Appendix A. Response of the peak stress in a silicon strip folded between parallel plates

A.1 The question

A silicon strip of thickness h = 20 µm, width b = 10 mm and length L = 40 mm is bent into a U and held between two parallel plates whose faces are G = 5 mm apart. The broad faces of the strip are (001) planes, and its long axis lies along [110]. This is the reference state, marked by the subscript 0. What are the sign and size of the change in the peak tensile stress of the silicon when each of the following changes is made separately?

(a) The gap is closed to 4 mm.
(b) The strip is thinned to 10 µm at the same gap.
(c) The strip is thinned to 10 µm at the same plate force.
(d) The strip is cut along [100].
(e) A compliant layer is bonded to one face.
(f) The strip is shortened to 20 mm, or widened to 20 mm.

A.2 Premises and bending modulus

The plates are rigid and frictionless. The strip is weightless, flat when unloaded, linearly elastic and unbroken. Its rotations are large but its strains are small. Its neutral plane keeps its length, normals to that plane stay straight and normal, and the stress normal to the broad faces is zero. The bending is cylindrical, with no strain across the width. The U is symmetric and ends in two straight legs that lie flat on the plates. Forces, moments, stiffnesses and energies are taken per unit width, and tension is positive.

The separation D is measured between the neutral planes of the two legs. In a bare strip each neutral plane lies h/2 from its plate, so

D = G − h.   (A1)

Where the curvature is κ, a fibre at distance z outward from the neutral plane has strain ε = κz and bending stress E′κz. Here E′ is the modulus for cylindrical bending. Integrating stress times z over the thickness gives the moment M = Bκ, with stiffness B = E′h³/12.

To find E′, let the long axis make an angle φ with [100] in the (001) plane. In the cubic axes the normal strains in that plane are ε cos²φ and ε sin²φ, and the engineering shear strain is ε sin 2φ. Zero stress normal to the face requires a thickness strain −(C₁₂/C₁₁)ε. Setting the elastic energy density of these strains equal to E′ε²/2 gives

E′ = C₁₁ − C₁₂²/C₁₁ + A sin²2φ,  with A = C₄₄ − (C₁₁ − C₁₂)/2.   (A2)

For both [100] and [110] the plane of the U is a mirror plane of the crystal, so bending does not couple to twist. The compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated) give A = 28.7 GPa. The modulus is 169.6 GPa along [110] and 141.0 GPa along [100].

A.3 Shape, force and peak stress

Let s be the arc length along the neutral plane, measured from the apex of the U. Let y be the coordinate normal to the plates and x the coordinate from the apex toward the open end, both zero at the apex. The tangent makes an angle θ with the y axis, so that dy/ds = cos θ, dx/ds = sin θ and κ = dθ/ds. On one half of the fold, θ runs from 0 at the apex to π/2 where the leg begins, at x = a and y = D/2.

A straight leg has no curvature, hence no moment, no shear force and no distributed pressure from the plate. The whole reaction is therefore a line force F at the start of the leg, normal to the plate because there is no friction. A line force leaves the moment continuous, so κ = 0 at θ = π/2. Moment balance on the free arc gives Bκ = F(a − x), and differentiation gives

B d²θ/ds² = −F sin θ.

Multiplying by dθ/ds and integrating with the end condition yields Bκ²/2 = F cos θ, or

κ = κₘ √(cos θ),  with κₘ = √(2F/B).   (A3)

The curvature is greatest at the apex. Since dy = cos θ dθ/κ, the half separation is D/2 = J/κₘ, where

J = ∫ √(cos θ) dθ from 0 to π/2 = √π Γ(3/4)/[2Γ(5/4)] = 1.198

and Γ is the gamma function. It follows that

κₘ = 2J/D,  F = 2J²B/D².   (A4)

The peak tensile bending stress σ lies on the outer face at the apex, where z = h/2:

σ = J E′h/D.   (A5)

The inner face carries an equal compression. Integrating dx = sin θ dθ/κ gives the depth of the fold, a = 2/κₘ = D/J. The integral of 1/√(cos θ) from 0 to π/2 equals π/J, so the free arc has total length ℓ = πD/J². The premise of straight legs requires L > ℓ.

The bending energy is U = ∫ (Bκ²/2) ds = JBκₘ = 2J²B/D. Its derivative −dU/dD reproduces the force in (A4).

The apex also carries the axial compression F, which adds a uniform stress −F/h. The ratio of its magnitude to σ is Jh/(6D), or 8.0 × 10⁻⁴ in the reference state. Throughout this appendix σ denotes the bending stress.

A.4 Reference state and two rules of response

In the reference state D₀ = 4.98 mm, and the radius of curvature at the apex is 2.08 mm. The peak strain is 0.481%, and the peak stress is σ₀ = 816 MPa. The plate force is F₀ = 13.1 N/m. The fold is 4.16 mm deep, and its free arc is 10.9 mm long.

When the gap is prescribed, (A4) shows that D fixes the curvature whatever the stiffness. The strip then has an imposed shape. Logarithmic differentiation of (A5), with (A1), gives

d ln σ = d ln E′ + (G/D)(d ln h − d ln G).   (A6)

The factor G/D is 1.004 in the reference state, so the stress is nearly proportional to h/G.

When the force is prescribed, the fold adjusts its size to its stiffness. Solving (A4) for D and inserting the result into (A5) gives

D = J √(E′h³/(6F)),  σ = √(6E′F/h).   (A7)

Thickness thus enters with a positive exponent at fixed gap and a negative exponent at fixed force.

A.5 Change (a): closing the gap

Reasoning. All lengths of the fold scale with D, so a narrower gap produces a smaller copy of the same curve. The curvature rises while the distance from neutral plane to surface is unchanged. The stress should rise by about the ratio of the gaps, 1.25. The rise should slightly exceed this estimate, because subtracting the same h from both gaps makes D fall by a larger fraction than G.

Calculation. With D = 3.98 mm, (A5) gives σ = 1021 MPa, an increase of 25.1%. The force varies as the square of the peak curvature and grows by a factor of 1.57.

A.6 Change (b): thinning at fixed gap

Reasoning. The plates impose nearly the same curve as before, but the surface lies half as far from the neutral plane. The stress should fall to about one half. It should end slightly below one half, because the neutral planes move toward the plates and D grows. The force follows h³ and should fall to about one eighth.

Calculation. With D = 4.99 mm, the stress is σ = 407 MPa, or 0.499 of the reference value. The force is 1.63 N/m, or 0.1245 of the reference value.

A.7 Change (c): thinning at fixed force

Reasoning. Halving h divides B by 8. At constant force the lengths of the fold scale as √(B/F), so the plates approach each other and the depth a shrinks by √8. The apex moment Fa shrinks by the same factor. The surface stress is 6M/h², and halving h multiplies 6/h² by 4. The stress should therefore rise by the factor 4/√8 = √2.

Calculation. Equation (A7) gives D = 1.76 mm, which corresponds to a gap of 1.77 mm. The stress is σ = 1154 MPa, an increase of 41.4%. The thinning that relieved the strip in (b) loads it more heavily here.

The curves of peak stress against thickness at fixed gap, G = 5 mm, and at fixed force, F₀ = 13.1 N/m, cross with opposite slopes at the reference thickness of 20 µm. They follow (A5) and (A7) for the [110] strip, and at h = 10 µm they have separated to the 407 MPa of (b) and the 1154 MPa of (c). The third curve, for the fixed gap of 4 mm in (a), is also nearly proportional to h but is steeper, reaching σ₀ already at 16 µm.

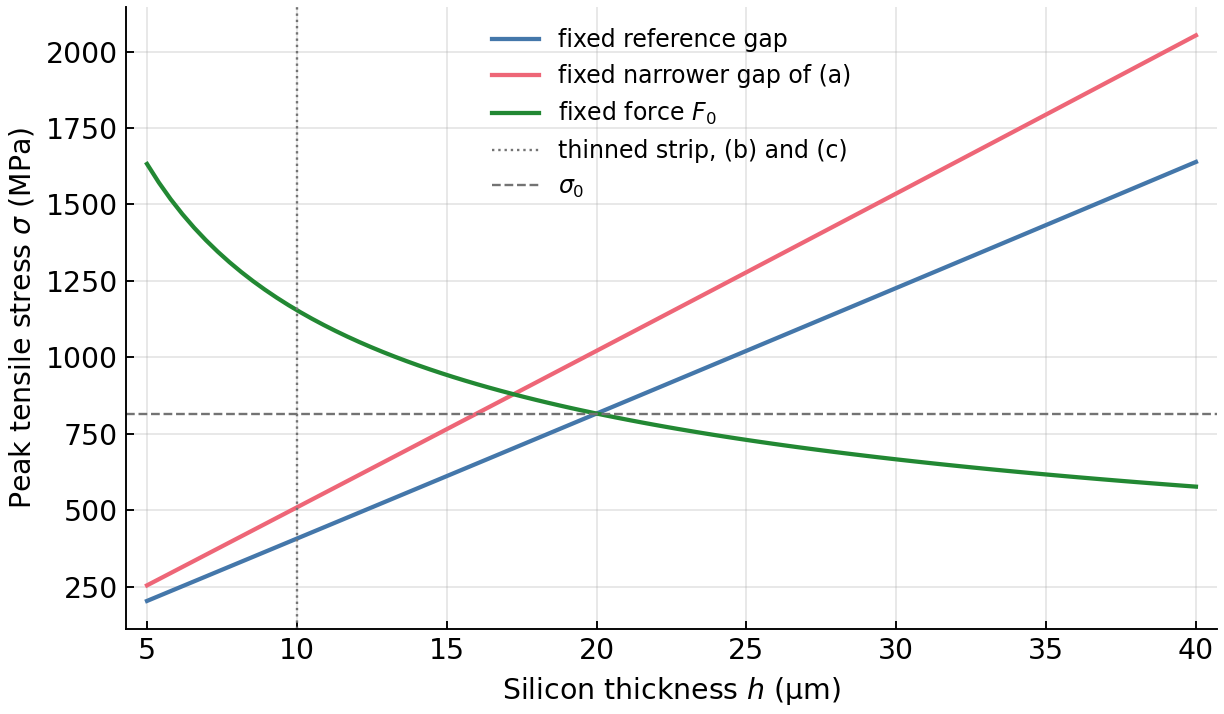

A.8 Change (d): cutting along [100]

Reasoning. At fixed gap the shape and strain are unchanged, so the stress follows E′. Since A is positive, (A2) makes [100] the softer direction, and the stress should fall by the fraction A/E′₀, about one sixth. At fixed force the softer strip folds more tightly, which offsets part of the decrease. The square root in (A7) predicts a fractional fall about half as large.

Calculation. At fixed gap σ = 678 MPa, a decrease of 16.9%, and the force falls by the same fraction. At fixed force D shrinks to 4.54 mm and σ = 744 MPa, a decrease of 8.8%. In this second case the peak strain rises by 9.7% while the peak stress falls.

A.9 Change (e): bonding a compliant layer at fixed gap

Take a model layer that is elastic, perfectly bonded and free of stress when the strip is flat. Its thickness is assumed equal to h, and its modulus for cylindrical bending is written nE′, with n < 1. Two moduli are assumed: 4 GPa for a firm layer and 0.1 GPa for a soft one. They give n = 0.0236 and n = 5.90 × 10⁻⁴, and the results of this section belong to that model.

The neutral plane lies at the modulus-weighted centroid of the cross section. Since the two mid-planes are h apart, it moves from the middle of the silicon toward the layer by

δ = nh/(1 + n).

Summing the stiffnesses of both layers about this plane gives B = B₀[1 + n + 12n/(1 + n)]. The derivation of (A4) holds for any uniform B, so κₘ = 2J/D still applies. The layer changes the silicon stress through D and through the distance from the neutral plane to the tensile face.

Reasoning. A layer on the inside of the U draws the neutral plane away from the tensile face. That distance grows by the fraction 2δ/h ≈ 2n, and the stress should rise by about this fraction. A layer on the outside shortens the same distance by the same fraction. It also lies between the silicon and each plate, which reduces D by about 2h and tightens the fold. To first order in n and h/D₀, the fractional change for an outer layer is therefore 2h/D₀ − 2n. With h/D₀ = 0.00402, the firm outer layer should lower the stress and the soft one should raise it.

Calculation. Locating the neutral planes relative to the plates gives

inner layer: D = G − h − 2δ,  σ = J E′(h + 2δ)/D;   (A8)

outer layer: D = G − 3h + 2δ,  σ = J E′(h − 2δ)/D.   (A9)

The firm layer has δ = 0.461 µm. On the inside it raises the stress by 4.63%, and on the outside it lowers the stress by 3.85%. In the outer position it also increases the compression on the inner silicon face, whose magnitude is J E′(h + 2δ)/D, by 5.44%. The soft layer on the outside raises the tensile stress by 0.69%.

Comparing (A9) with (A5) shows that an outer layer lowers σ when δG > h², which is equivalent to n > h/D₀. The response changes sign at a layer modulus of 0.681 GPa. A narrower gap raises this threshold.

A.10 Change (f): length and width

Reasoning. The legs carry no stress, so removing part of them leaves the free arc undisturbed. In cylindrical bending each unit of width carries the same load. Neither change should affect σ.

Calculation. The shortened length of 20 mm exceeds ℓ = 10.9 mm, so (A5) applies and σ remains 816 MPa. Widening leaves σ and F unchanged and raises the total force bF from 0.131 N to 0.262 N.

A.11 Comparison of the responses

The longest free arc among the cases is that of (b), 10.9 mm, so the premise L > ℓ holds in each of them. The table compares the estimates from reasoning with the calculated ratios.

Change | estimated σ/σ₀ | calculated σ/σ₀ | calculated F/F₀
(a) narrower gap | 1.250 | 1.251 | 1.566
(b) thinner, fixed gap | 0.500 | 0.499 | 0.124
(c) thinner, fixed force | 1.414 | 1.414 | 1
(d) [100], fixed gap | 0.831 | 0.831 | 0.831
(d) [100], fixed force | 0.916 | 0.912 | 1
(e) firm inner layer | 1.047 | 1.046 | 1.301
(e) firm outer layer | 0.961 | 0.961 | 1.321
(e) soft outer layer | 1.007 | 1.007 | 1.024
(f) shorter or wider | 1 | 1 | 1

By (A6), equal fractional changes of thickness and gap cancel in the stress of a bare strip. The increase in (a) is therefore removed by thinning the silicon to 16 µm. That strip carries the reference stress of 816 MPa in the 4 mm gap, under a plate force that is 0.80 of the reference force.